# The reduced gradients $s$ and $t$, and the cancellation of their second-order terms

**Student:** The gradient correction to exchange is written with a variable $s$, and the correction to correlation with a different variable $t$. From which premises are the two supposed to cancel?

**Lecturer:** We use Hartree atomic units, with lengths in bohr and energies in hartree. The density $n=n_\uparrow+n_\downarrow$ is smooth and positive, and integrals run over one cell of a periodic system. At each point we define the density parameter $r_s$ and the Fermi wave number $k_F$ by

$$n=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2},\qquad\text{so that}\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s}. \tag{1}$$

The spin polarisation $\zeta$ and a positive spin factor $\phi$ are

$$\zeta=\frac{n_\uparrow-n_\downarrow}{n},\qquad \phi(\zeta)=\frac{(1+\zeta)^{2/3}+(1-\zeta)^{2/3}}{2}, \tag{2}$$

with $\phi(0)=1$. The two reduced gradients are

$$s=\frac{|\nabla n|}{2k_Fn},\qquad t=\frac{|\nabla n|}{2\phi k_sn}, \tag{3}$$

where $k_s$ is the Thomas–Fermi screening wave number of an unpolarised gas of density $n$.

There are three premises. First, the exchange energy of an unpolarised density is

$$E_x[n]=\int n\,\varepsilon_x\,(1+\mu s^2)\,d^3r,\qquad \varepsilon_x=-\frac{3k_F}{4\pi}, \tag{4}$$

where $\varepsilon_x$ is Dirac's exchange energy per electron of the uniform gas. Second, exchange is a sum of separate contributions from the two spin channels, each of which is half the exchange energy of an unpolarised system with twice that channel's density:

$$E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow]. \tag{5}$$

Third, the correlation energy is

$$E_c=\int n\left[\varepsilon_c(r_s,\zeta)+\beta\phi^3t^2\right]d^3r, \tag{6}$$

where $\varepsilon_c$ is the correlation energy per electron of the uniform gas. We take $\mu$ and $\beta$ to be positive constants, independent of $n$ and $\zeta$. Both expansions are cut off after second order in the gradient, and we consider slowly varying densities, with $s\ll1$ and $t\ll1$.

## From $s$ to $t$

**Student:** Both variables in (3) measure the same gradient. What distinguishes them?

**Lecturer:** The length against which the gradient is measured. The variable $s$ is the relative change of the density over the distance $1/(2k_F)$, and $t$ is its relative change over $1/(2\phi k_s)$. To relate them we need $k_s$.

In Thomas–Fermi screening, a weak static potential energy $v$ changes the density by $\delta n=-(dn/dE_F)\,v$, where $E_F=k_F^2/2$. Away from the external charge, Poisson's equation reads $\nabla^2v=-4\pi\,\delta n$. It therefore takes the form $\nabla^2v=k_s^2v$, with

$$k_s^2=4\pi\frac{dn}{dE_F}=4\pi\,\frac{dn/dk_F}{dE_F/dk_F}=4\pi\,\frac{k_F^2/\pi^2}{k_F}=\frac{4k_F}{\pi}. \tag{7}$$

The definitions (3) give $t=s\,k_F/(\phi k_s)$. Squaring, and inserting (7) and then (1), we obtain

$$t^2=\frac{\pi k_F}{4\phi^2}\,s^2=\frac{c_t}{\phi^2r_s}\,s^2,\qquad c_t=\frac{\pi}{4}\left(\frac{9\pi}{4}\right)^{1/3}. \tag{8}$$

The constant is $c_t$ = 1.5073. For $\zeta=0$ the relation is $t^2=(\pi k_F/4)s^2=c_ts^2/r_s$, so a nonzero $t$ is larger than $s$ where $r_s<c_t$ and smaller where $r_s>c_t$.

## The unpolarised gas

**Student:** Then I object. The ratio $t^2/s^2$ changes with the density, while $\mu$ and $\beta$ are constants. If I tune them to cancel at one density, shouldn't the cancellation be lost at the next?

**Lecturer:** Include the prefactors. In (4), $s^2$ is multiplied by $\varepsilon_x$, which contains one power of $k_F$. In (6), $t^2$ has no such multiplier, but (8) supplies one power of $k_F$. At $\zeta=0$ the gradient terms per unit volume are

$$\Delta e_x=n\varepsilon_x\mu s^2=-\frac{3\mu}{4\pi}\,G,\qquad \Delta e_c=n\beta t^2=\frac{\pi\beta}{4}\,G, \tag{9}$$

and both contain the same function,

$$G[n]=nk_Fs^2=\frac{|\nabla n|^2}{4k_Fn}=\frac{|\nabla n|^2}{4(3\pi^2)^{1/3}\,n^{4/3}}. \tag{10}$$

The exchange term lowers the energy and the correlation term raises it. Their sum is

$$\Delta e_x+\Delta e_c=\frac{3}{4\pi}\left(\frac{\pi^2\beta}{3}-\mu\right)G. \tag{11}$$

The bracket contains no density, so the sum vanishes at every point when

$$\boxed{\mu=\frac{\pi^2\beta}{3}}. \tag{12}$$

**Student:** That shows the condition is sufficient. But the energy is an integral. Couldn't positive and negative regions cancel each other without (12)?

**Lecturer:** No. By (10), $G$ is nonnegative, and it is positive wherever $\nabla n\neq0$. Its integral is therefore positive for any nonuniform density. The constant bracket comes out of the integral, so the total gradient energy of such a density vanishes if and only if (12) holds.

## Uniform polarisation

**Student:** Now polarise the gas. Correlation acquires $\phi^3$, whereas $n\varepsilon_x$ is proportional to $n^{4/3}$, so that (5) produces powers $(1\pm\zeta)^{4/3}$. How can those match?

**Lecturer:** Both $s^2$ and $t^2$ change as well. The densities entering (5) are

$$2n_\uparrow=(1+\zeta)n,\qquad 2n_\downarrow=(1-\zeta)n.$$

If $\zeta$ is uniform, each has the form $\lambda n$ with a constant $\lambda$. Under $n\to\lambda n$, the factor $n\varepsilon_x$ is multiplied by $\lambda^{4/3}$. The factor $s^2$, proportional to $|\nabla n|^2/n^{8/3}$, is multiplied by $\lambda^{-2/3}$. Hence $G[\lambda n]=\lambda^{2/3}G[n]$, and (5) gives

$$\Delta e_x=-\frac{3\mu}{4\pi}\,\frac{(1+\zeta)^{2/3}+(1-\zeta)^{2/3}}{2}\,G=-\frac{3\mu}{4\pi}\,\phi\,G. \tag{13}$$

Here and below, $G$ is evaluated for the total density. An empty spin channel contributes zero exchange energy, so (13) includes $\zeta=\pm1$.

For correlation, the $1/\phi^2$ in (8) removes two of the three powers of $\phi$:

$$\Delta e_c=n\beta\phi^3\,\frac{\pi k_F}{4\phi^2}\,s^2=\frac{\pi\beta}{4}\,\phi\,G. \tag{14}$$

Adding the two terms gives

$$\Delta e_x+\Delta e_c=\frac{3}{4\pi}\left(\frac{\pi^2\beta}{3}-\mu\right)\phi\,G. \tag{15}$$

This is (11) multiplied by the positive number $\phi$, so the same condition (12) holds for any uniform $\zeta$. When it is met, $E_x+E_c$ reduces to the terms without gradients, which make up the local spin-density approximation.

## Polarisation that varies in space

**Student:** You pulled $1\pm\zeta$ through the gradient. Is uniform $\zeta$ needed, or did it just shorten the algebra?

**Lecturer:** Let $\zeta$ vary, with $|\zeta|<1$. The product rule gives

$$\nabla[(1\pm\zeta)n]=(1\pm\zeta)\nabla n\pm n\nabla\zeta.$$

Squaring this and inserting it in (10) yields

$$G[(1\pm\zeta)n]=(1\pm\zeta)^{2/3}G\pm\frac{\nabla n\cdot\nabla\zeta}{2k_F(1\pm\zeta)^{1/3}}+\frac{n|\nabla\zeta|^2}{4k_F(1\pm\zeta)^{4/3}}.$$

Equation (5) tells us to average over the two signs and multiply by $-3\mu/(4\pi)$. The first term reproduces (13). The correlation term (14) is unchanged, because (6) contains no $\nabla\zeta$. Under condition (12) these two cancel and leave

$$\Delta e_x+\Delta e_c=-\frac{3\mu}{16\pi k_F}\left[3\phi'\,\nabla n\cdot\nabla\zeta+\psi\,n|\nabla\zeta|^2\right], \tag{16}$$

where

$$\phi'=\frac{d\phi}{d\zeta}=\frac{(1+\zeta)^{-1/3}-(1-\zeta)^{-1/3}}{3},\qquad \psi=\frac{(1+\zeta)^{-4/3}+(1-\zeta)^{-4/3}}{2}.$$

Take a uniform $n$ and a varying $\zeta$. Since $\psi>0$, expression (16) is negative wherever $\nabla\zeta\neq0$, and so is its integral. This counterexample shows that the premise of uniform $\zeta$ cannot be dropped.

## The coefficients

**Student:** Equation (12) is one equation for two constants. What fixes their values?

**Lecturer:** One of them must be supplied as a further premise. If we assume $\beta$ = 0.066725, cancellation requires $\mu$ = 0.2195. If instead we assume $\mu=10/81$, it requires $\beta=3\mu/\pi^2$ = 0.0375.

**Student:** And if I insist on keeping both assumed values?

**Lecturer:** Then you give up the cancellation. Dividing (14) by (13) gives

$$\frac{\Delta e_c}{|\Delta e_x|}=\frac{\pi^2\beta}{3\mu}, \tag{17}$$

which for that pair is 1.778, whatever the density and the uniform polarisation. The ratio exceeds one, so the net gradient term is positive.

## A density wave at $r_s$ = 3.93

**Student:** How large are the terms that cancel? I want to see them for a definite density.

**Lecturer:** Take a model electron gas with an assumed mean density $n_0$ given by $r_s$ = 3.93, standing for the valence electrons of sodium. All the results that follow belong to this model. Set $\zeta=0$ and impose

$$n=n_0(1+a\cos\theta),\qquad \theta=qx,$$

with an assumed amplitude $a$ = 0.2 and an assumed ratio $q/k_{F0}$ = 0.5. The subscript $0$ marks values at the density $n_0$.

Equations (1) and (7) give $k_{F0}$ = 0.4883 bohr$^{-1}$ and $k_{s0}$ = 0.7885 bohr$^{-1}$. At $\theta=\pi/2$ the density is $n_0$ and $|\nabla n|=n_0aq$. There (3) gives $s_0=aq/(2k_{F0})$ = 0.0500 and $t_0=aq/(2k_{s0})$ = 0.0310. The ratio $t_0^2/s_0^2$ = 0.3835 equals $c_t/r_s$, as (8) requires.

Since $k_F\propto n^{1/3}$ and $k_s\propto n^{1/6}$, the reduced gradients along the wave are

$$s=\frac{s_0|\sin\theta|}{(1+a\cos\theta)^{4/3}},\qquad t=\frac{t_0|\sin\theta|}{(1+a\cos\theta)^{7/6}}.$$

Replacing $|\sin\theta|$ by $1$ and $\cos\theta$ by $-1$ bounds $s$ by 0.0673 and $t$ by 0.0402. Both stay below a tenth, in keeping with the premise of slow variation.

The mean density is $n_0$, so an energy per electron is the average of the energy density over one period, divided by $n_0$. From (10),

$$\frac{\langle G\rangle}{n_0}=\frac{a^2q^2}{4k_{F0}}\,J,\qquad J=\frac{1}{2\pi}\int_0^{2\pi}\frac{\sin^2\theta\,d\theta}{(1+a\cos\theta)^{4/3}}.$$

Numerical integration gives $J$ = 0.5080. Multiplying $\langle G\rangle/n_0$ by the coefficients in (9) gives the gradient energies per electron:

| Choice | $\mu$ | $\beta$ | Exchange (meV) | Correlation (meV) | Sum (meV) |
|---|---|---|---|---|---|
| $\beta$ assumed, $\mu$ from (12) | 0.2195 | 0.066725 | −0.884 | 0.884 | 0 |
| $\mu$ assumed, $\beta$ from (12) | 10/81 | 0.0375 | −0.497 | 0.497 | 0 |
| Both assumed | 10/81 | 0.066725 | −0.497 | 0.884 | 0.387 |

**Student:** And if the same wave is uniformly polarised, say with $\zeta$ = 0.5?

**Lecturer:** By (13) and (14), every energy in the table is multiplied by $\phi$ = 0.9702. The sums in the first two rows remain zero, and the sum in the third becomes 0.375 meV per electron.

The plot below returns to $\zeta=0$ and shows the gradient energies per electron as the mean density of the wave is changed, with $a$ = 0.2, $q/k_{F0}$ = 0.5 and $\beta$ = 0.066725 held fixed. Exchange and correlation both scale as $1/r_s$, so for $\mu=\pi^2\beta/3$ their curves are mirror images and the sum is zero at every density. For $\mu=10/81$ the exchange term is too small in magnitude, and the sum stays positive throughout.

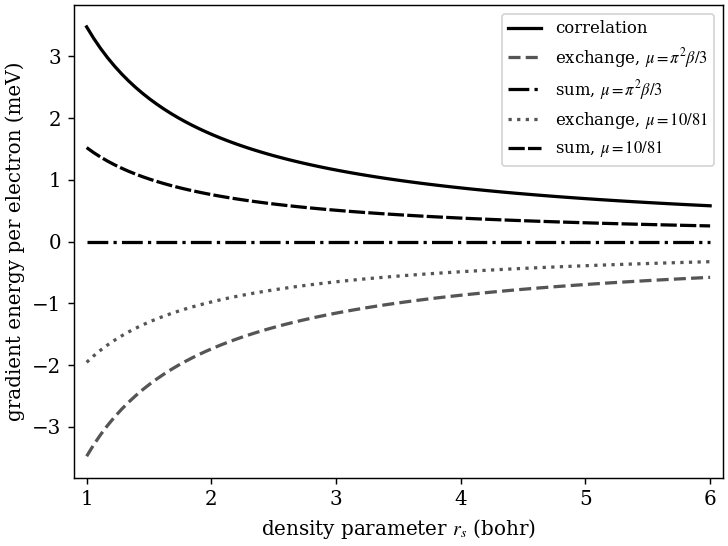

